Growth maximum and etching threshold for SiCl₄: what if deposition is not linear in pressure?

The rate law I start from

P is the partial pressure of SiCl₄. Temperature and hydrogen pressure are fixed, and R is the net growth rate, positive for growth and negative for etching. Deposition is taken as aP. Etching by SiCl₄ + Si → 2 SiCl₂ is taken as bP². The second order is a premise about the kinetics, since the stoichiometry of an overall reaction does not fix its order. With a and b positive,

R = aP − bP².

Setting dR/dP = a − 2bP to zero gives the maximum a²/(4b) at P = a/(2b). The other zero of R, at P = a/b, is the threshold: growth below it, etching above it. So the maximum sits at half the threshold pressure.

The assumption I want to test is the linear deposition term. It enters twice: it makes the derivative of the deposition rate a constant, and it puts the threshold at a/b.

Dropping it

I let deposition pass through a finite number of growth sites. A fraction θ of them is occupied by adsorbed silicon chloride. Free sites fill at the rate k₁P(1 − θ), and occupied sites are cleared by incorporation at the rate k₂θ. I neglect desorption and leave the etching law bP² as it was. In the steady state

k₁P(1 − θ) = k₂θ, so θ = k₁P/(k₂ + k₁P).

If g is the thickness grown when every site incorporates once, the deposition rate is gk₂θ. With a = gk₁ and K = k₁/k₂ this becomes

R = aP/(1 + KP) − bP².

The linear law is the limit K → 0, in which incorporation clears a site at once. The constant a is still the slope of R at P → 0.

First correction at fixed a and b

To first order in K,

R ≈ aP − (b + aK)P².

This has the old form, with b replaced by b + aK. The maximum rate, its pressure and the threshold therefore all fall by the same relative amount, aK/b to first order. The half survives. What saturation does at this order looks just like extra etching.

That makes me ask what the calibration really measures.

What the calibration does to the correction

The series supplies the initial slope a and the zero crossing P₀. Under the linear law I would report b_cal = a/P₀. With saturation, the crossing obeys a/(1 + KP₀) = bP₀. Writing κ = KP₀, I get

b_cal = b(1 + κ).

So the reported etching coefficient is too large by the fraction κ, with no expansion needed.

Now the curve itself. I set x = P/P₀ and eliminate b:

R/(aP₀) = x/(1 + κx) − x²/(1 + κ).

Over a common denominator the numerator is x(1 + κ − x − κx²), which equals x(1 − x)(1 + κ + κx). The denominator is (1 + κ)(1 + κx) = 1 + κ + κx + κ²x. Hence

R/(aP₀) = x(1 − x) · [1 − κ²x/((1 + κ)(1 + κx))].

The factor x(1 − x) is the calibrated parabola. The term linear in κ has gone, because fitting the crossing has absorbed it into b_cal. The first correction to the calibrated curve is −κ²x²(1 − x).

Where the maximum goes

Differentiating the scaled rate and setting the result to zero gives

2x(1 + κx)² = 1 + κ.

The left side rises with x, so there is one positive root. At x = 1/2 the left side is (1 + κ/2)², which exceeds 1 + κ by κ²/4. The root therefore lies below 1/2 for every κ > 0. Expanding about 1/2,

x_max ≈ 1/2 − κ²/8.

For the height, I evaluate the correction at x = 1/2. The parabola is stationary there, so the displacement of the maximum matters first at order κ⁴:

R_max ≈ (aP₀/4)(1 − κ²/2).

Relative to the calibrated prediction, the pressure of the maximum falls by κ²/4 and its height by κ²/2.

Size in the calibration series

I use a model series with an initial slope a = 10 nm/(s kPa) and a zero crossing at P₀ = 28 kPa. For the site constant I take an assumed K = 0.005 kPa⁻¹. The results below belong to this model. They start from κ = 0.140, which means that 12.3 % of the sites are occupied at the crossing.

Etching coefficient, in nm/(s kPa²):
  reported, a/P₀: 0.357
  with saturation: 0.313
  excess of the reported value: 14 %

Pressure of the maximum:
  calibrated parabola, P₀/2: 14.00 kPa
  with saturation: 13.95 kPa
  relative fall, first correction κ²/4: 0.490 %
  relative fall, from the full root: 0.379 %

Maximum growth rate:
  calibrated parabola, aP₀/4: 70.00 nm/s
  with saturation: 69.44 nm/s
  relative fall, first correction κ²/2: 0.980 %
  relative fall, from the full curve: 0.802 %

In both cases the first correction overstates the fall found from the full expression. The error in b is larger than either fall.

The excess of the reported etching coefficient is compared here with the relative falls in the maximum rate and its pressure, all from the full expressions, as κ varies with a and P₀ held fixed. The excess lies above both falls over the whole range shown. On the logarithmic axes the falls drop about twice as steeply towards small κ, so the gap widens as saturation weakens.

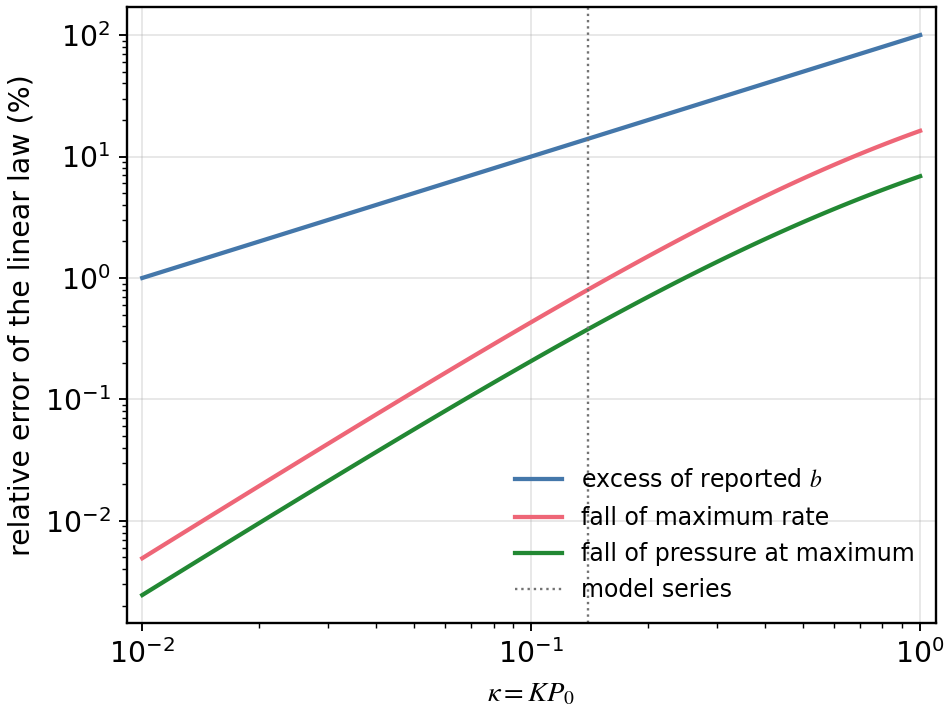

The order of operations matters. Suppose I had the saturated model's own b, and put it into the linear law's a²/(4b). The prediction would then exceed the saturated maximum by 14.9 %. The reported b_cal does better at predicting the maximum because it carries the saturation inside it. It is a good fitting constant here and a poorer etching coefficient.

One more reading separates the two

Slope and crossing are two numbers, and the saturated law has three constants, so the two readings cannot determine K. A third reading at P₀/2 can. Let d be the fraction by which it falls short of aP₀/4. Putting x = 1/2 into the factored curve gives

d = κ²/((1 + κ)(2 + κ)).

This is a quadratic equation for κ, and its positive root is

κ = [3d + √(d² + 8d)]/[2(1 − d)], for 0 < d < 1.

As a trial, I suppose a shortfall of 5 % at P₀/2 and assign all of it to saturation. Then κ = 0.413 and K = 0.0147 kPa⁻¹, and the reported etching coefficient is too large by 41.3 %. The square root explains the disproportion: for small d, κ ≈ √(2d), so a small shortfall at mid-range goes with a much larger relative error in b.

My conclusion for the notebook: with a and P₀ taken from the series, site saturation moves the maximum below P₀/2 only at second order in KP₀, while it changes the etching coefficient at first order. I can use the parabola to locate the maximum when (KP₀)²/4 is within my pressure tolerance. To quote b as an etching constant, I need KP₀ itself to be within tolerance, or the third reading.